\section*{Terminal current from a discrete weighting function}

\subsection*{Premises and sign conventions}

I work on a finite mesh with nodes $K$ and edges $KL$. Each node owns a box of volume $\Omega_K$, and each edge crosses the face shared by the boxes of its two end nodes. Every node is either free or belongs to exactly one contact. Contacts are denoted by $C$, and $\mathcal F$ is the set of free nodes.

The conventional current from $K$ to $L$ is $I_{KL}$, positive when positive charge moves from $K$ to $L$. The same face current enters both boxes with opposite signs, so
\begin{equation}
I_{LK}=-I_{KL}.
\label{eq:anti}
\end{equation}
A sum over $L$ at fixed $K$ runs over the neighbours of $K$. A sum over edges counts each edge once, in either orientation.

The state is steady. Charge enters the mesh from outside through contact nodes alone; the remaining outer boundary is insulated. I write $i_K$ for the current that the external lead feeds into node $K$, with $i_K=0$ for $K\in\mathcal F$. The current entering the device through contact $C$ is
\begin{equation}
I_C=\sum_{K\in C} i_K .
\label{eq:def}
\end{equation}
A positive $I_C$ is therefore conventional current flowing from the lead into the device.

\subsection*{From the two continuity equations to one balance}

Let $q>0$ be the elementary charge and $U_K$ the net recombination rate per volume in box $K$. In the steady state the electron and hole equations are $\nabla\cdot J_n=qU$ and $\nabla\cdot J_p=-qU$. Integrating each over box $K$, and splitting the lead current into its electron and hole parts, I get
\begin{align}
\sum_L I^{n}_{KL}&=i^{n}_K+q\,\Omega_K U_K,
\label{eq:n}\\
\sum_L I^{p}_{KL}&=i^{p}_K-q\,\Omega_K U_K .
\label{eq:p}
\end{align}
Both discrete equations use the same $U_K$ and the same $\Omega_K$. Adding them removes recombination. With $I_{KL}=I^n_{KL}+I^p_{KL}$ and $i_K=i^n_K+i^p_K$,
\begin{equation}
\sum_L I_{KL}=i_K,
\qquad
\sum_L I_{KL}=0\quad\text{for }K\in\mathcal F .
\label{eq:balance}
\end{equation}
The displacement current is absent because the fields do not change in time. An oxide edge without conduction current thus has $I_{KL}=0$, and a gate joined to the mesh by such edges has zero terminal current by \eqref{eq:balance}.

\subsection*{Summation by parts}

I choose a number $w_K$ at every node and define
\begin{equation}
A(w)=\sum_{\text{edges }KL} I_{KL}\,(w_K-w_L).
\label{eq:A}
\end{equation}
Exchanging $K$ and $L$ changes the sign of both factors, so the orientation given to an edge does not matter. If I sum over ordered pairs of neighbours, each edge appears twice with the same value. Hence
\begin{align}
A(w)&=\frac12\sum_K\sum_L I_{KL}w_K-\frac12\sum_K\sum_L I_{KL}w_L
\nonumber\\
&=\frac12\sum_K\sum_L I_{KL}w_K-\frac12\sum_K\sum_L I_{LK}w_K
\nonumber\\
&=\sum_K w_K\sum_L I_{KL}.
\label{eq:parts}
\end{align}
The second line renames the summation indices in the second term, and the third uses \eqref{eq:anti}.

Now I require
\begin{equation}
w_K=1\ \text{for }K\in C,\qquad
w_K=0\ \text{for }K\text{ on every other contact},
\label{eq:w}
\end{equation}
and leave the values on $\mathcal F$ free. In \eqref{eq:parts} the other contacts drop out because $w_K=0$, and the free nodes drop out because of \eqref{eq:balance}. What remains is the sum of $i_K$ over $C$:
\begin{equation}
\boxed{\,I_C=\sum_{\text{edges }KL} I_{KL}\,(w_K-w_L)\,}
\label{eq:result}
\end{equation}
for every $w$ that satisfies \eqref{eq:w}.

For the sum over contacts I put $w_K=1$ at all nodes in \eqref{eq:parts}. Each difference $w_K-w_L$ vanishes, so $A=0$, while the right-hand side is the sum of all $i_K$. Therefore
\begin{equation}
\sum_C I_C=0 .
\label{eq:zero}
\end{equation}

A special choice turns \eqref{eq:result} into a current through a cut. Let $\mathcal S$ contain $C$, any free nodes and no node of another contact, and let $w$ be 1 on $\mathcal S$ and 0 elsewhere. Edges with both ends on one side contribute nothing, and
\begin{equation}
I_C=\sum_{K\in\mathcal S}\ \sum_{L\notin\mathcal S} I_{KL}.
\label{eq:cut}
\end{equation}
All such cuts give the same terminal current.

\subsection*{What an unfinished iteration does}

Suppose the nonlinear iteration stops with residuals
\begin{equation}
\rho_K=\sum_L I_{KL},\qquad K\in\mathcal F,
\end{equation}
that need not vanish. I keep $I_C=\sum_{K\in C}\sum_L I_{KL}$ as the directly summed contact current. Equation \eqref{eq:parts} holds without any balance, so
\begin{equation}
A(w)=I_C+\sum_{K\in\mathcal F}w_K\rho_K .
\label{eq:res}
\end{equation}
If $0\le w_K\le1$, the two values differ by at most $\sum_{K\in\mathcal F}|\rho_K|$. Equation \eqref{eq:res} also gives the converse of the result: if $A(w)$ is the same for all free values of $w$, each coefficient $\rho_K$ must vanish.

The directly summed contact currents now add up to $-\sum_{K\in\mathcal F}\rho_K$. The weighted ones can still be made to add up to zero. I take one function $w^{C}$ per contact, with $\sum_C w^{C}_K=1$ at every node. Then
\begin{equation}
\sum_C A(w^{C})=\sum_{\text{edges }KL}I_{KL}(1-1)=0,
\end{equation}
whatever the residuals are.

\subsection*{The weight with the smallest variance}

Let the evaluated edge currents be $I_{KL}+\varepsilon_{KL}$, where $I_{KL}$ obeys \eqref{eq:balance}. The errors satisfy $\varepsilon_{LK}=-\varepsilon_{KL}$, have zero mean and variance $s_{KL}^2$, and are uncorrelated between different edges. By linearity the mean of $A(w)$ is $I_C$ for every admissible $w$. Its variance does depend on $w$:
\begin{equation}
V(w)=\sum_{\text{edges }KL}s_{KL}^2\,(w_K-w_L)^2 .
\label{eq:var}
\end{equation}
Differentiating with respect to one free value gives the stationarity condition
\begin{equation}
\sum_L s_{KL}^2\,(w_K-w_L)=0,\qquad K\in\mathcal F .
\label{eq:harm}
\end{equation}
I assume that every free node is joined to some contact by a path of edges with $s_{KL}>0$. A change of $w$ that vanishes on the contacts and leaves all differences along these edges unaltered is then zero. So $V$ is strictly convex in the free values, and \eqref{eq:harm} has one solution, the minimum.

The minimum value follows from the result itself. The quantities $F_{KL}=s_{KL}^2(w_K-w_L)$ are antisymmetric and, by \eqref{eq:harm}, conserved at free nodes. Using them as edge currents in \eqref{eq:result} gives
\begin{equation}
V_{\min}=\sum_{K\in C}\sum_L s_{KL}^2\,(1-w_L).
\label{eq:vmin}
\end{equation}

\subsection*{Electron current on one edge}

For the illustration I need $I^n_{KL}$. Let $V_T=k_BT/q$ and $v=\psi/V_T$, with the electrostatic potential $\psi$ measured from the source. I write the electron density as $n=N e^{v}u$, where $N$ is its value at the source, so that $u=1$ there. With the Einstein relation $D=\mu V_T$, which holds for nondegenerate electrons,
\begin{equation}
J_n=-q\mu n\frac{d\psi}{dx}+qD\frac{dn}{dx}=qDN e^{v}\frac{du}{dx}.
\end{equation}
The drift term cancels the part of $dn/dx$ that comes from $dv/dx$. On an edge of length $\ell$ I take $J_n$ and $D$ constant and $v$ linear. Dividing by $e^{v}$ and integrating from $K$ to $L$ gives
\begin{equation}
J_n\,\ell\,\frac{e^{-v_K}-e^{-v_L}}{v_L-v_K}=qDN\,(u_L-u_K).
\end{equation}
For a face of area $a_{KL}$ the current is $I^n_{KL}=a_{KL}J_n$. The device has width $W$, and I set $r_{KL}=a_{KL}/(W\ell)$. With one free node $a$ as reference,
\begin{equation}
I^n_{KL}=G_0\,\kappa_{KL}(u_L-u_K),\quad
G_0=qDNWe^{v_a},\quad
\kappa_{KL}=r_{KL}\frac{v_L-v_K}{e^{v_a-v_K}-e^{v_a-v_L}} .
\label{eq:sg}
\end{equation}
At $v_K=v_L$ the quotient stands for its limit. Exchanging $K$ and $L$ leaves $\kappa_{KL}$ unchanged, so \eqref{eq:anti} is satisfied.

\subsection*{Illustration: drain current of a MOSFET in subthreshold}

I take a model n-channel silicon MOSFET at 300 K with drain voltage $V_D=$ 0.5 V and width 1000 nm. Its mesh has two rows of two free nodes: $a$ and $b$ next to the gate oxide, $c$ and $d$ below them. Nodes $a$ and $c$ are on the source side. The horizontal node spacing is 20 nm and the row spacing is 10 nm. Each free box has these two lengths as its sides, which fixes $r_{KL}$ as their ratio: row spacing over node spacing on horizontal edges, and the inverse on vertical ones. The nodes of the source are merged into $S$ and those of the drain into $D$, since edges inside a contact have $w_K-w_L=0$. A body contact $B$ is joined to $d$.

The assumed parameters are a contact electron density $N=$ 10¹⁹ cm$^{-3}$ at both $S$ and $D$, a mobility of 500 cm$^2$/(V\,s), and the node potentials $\psi_a=$ −0.40 V, $\psi_b=$ −0.30 V, $\psi_c=$ −0.45 V and $\psi_d=$ −0.38 V. In this subthreshold model the potentials are fixed data, which the channel electrons do not alter. I also assume pair generation at $d$ that supplies a current $I_g=$ 100 pA, and no net recombination at $a$, $b$ and $c$. Holes move along the edge $dB$ alone, and electrons do not use that edge. The gate current is zero.

The boundary values are $u_S=1$ and $u_D=e^{-V_D/V_T}$, the latter because $n=N$ at the drain. Generation means $q\Omega_dU_d=-I_g$, so \eqref{eq:n} and \eqref{eq:sg} give
\begin{equation}
\sum_L\kappa_{KL}(u_K-u_L)=
\begin{cases}
I_g/G_0,&K=d,\\
0,&K=a,b,c.
\end{cases}
\end{equation}
The solution of these four linear equations is $u_a=$ 0.800, $u_b=$ 0.00226, $u_c=$ 0.840 and $u_d=$ 0.00901. The electron density at every free node is below one thousandth of $N$.

For the drain I compare three weights. The first is zero on all free nodes. The second has $w_a=w_c=1/3$ and $w_b=w_d=2/3$. The third solves \eqref{eq:harm} with the same $s$ on all nine edges, which gives $w_a=$ 0.273, $w_b=$ 0.576, $w_c=$ 0.242 and $w_d=$ 0.455. The total edge currents and the differences $w_K-w_L$ are:

\begin{center}
\begin{tabular}{lrrrr}
edge $KL$ & $I_{KL}$ (pA) & first & second & third\\
\hline
$Db$ & 659.6 & 1 & 1/3 & 0.424\\
$ba$ & 622.1 & 0 & 1/3 & 0.303\\
$aS$ & 611.6 & 0 & 1/3 & 0.273\\
$Dd$ & 131.3 & 1 & 1/3 & 0.545\\
$dc$ & 68.8 & 0 & 1/3 & 0.212\\
$cS$ & 79.3 & 0 & 1/3 & 0.242\\
$ac$ & 10.5 & 0 & 0 & 0.030\\
$bd$ & 37.5 & 0 & 0 & 0.121\\
$dB$ & 100.0 & 0 & 2/3 & 0.455\\
\end{tabular}
\end{center}

Multiplying and adding, I obtain 790.9 pA, 790.9 pA and 790.9 pA. The source and body currents, counted as entering the device, are -690.9 pA and -100.0 pA. Together with the drain current they sum to zero, as \eqref{eq:zero} demands.

The hole edge is needed in this sum. With the second weight and electron currents alone I get 724.3 pA, which is too small by $w_dI_g=$ 66.7 pA. The electron current by itself is not conserved at $d$.

Does the computed drain current depend on the weight chosen at $d$? The plot shows the sum in \eqref{eq:result} and its electron and hole parts against $w_d$, with $w_a=w_c=1/3$, $w_b=2/3$ and the edge currents of the table held fixed. From $w_d=0$ to $w_d=1$ the electron part falls by 100.0 pA and the hole part rises by the same amount, so the sum stays at 790.9 pA.

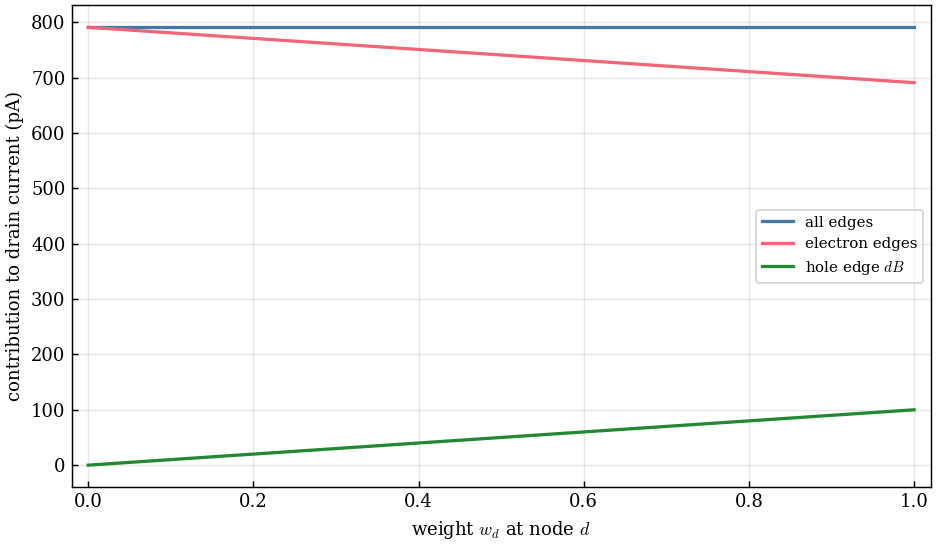

If each edge current carries an independent error of standard deviation $s$, then \eqref{eq:var} gives the drain current a standard deviation of 1.41$\,s$, 1.05$\,s$ and 0.985$\,s$ for the three weights. The model's drain current is

\begin{equation}
I_D=\text{790.9 pA}.
\end{equation}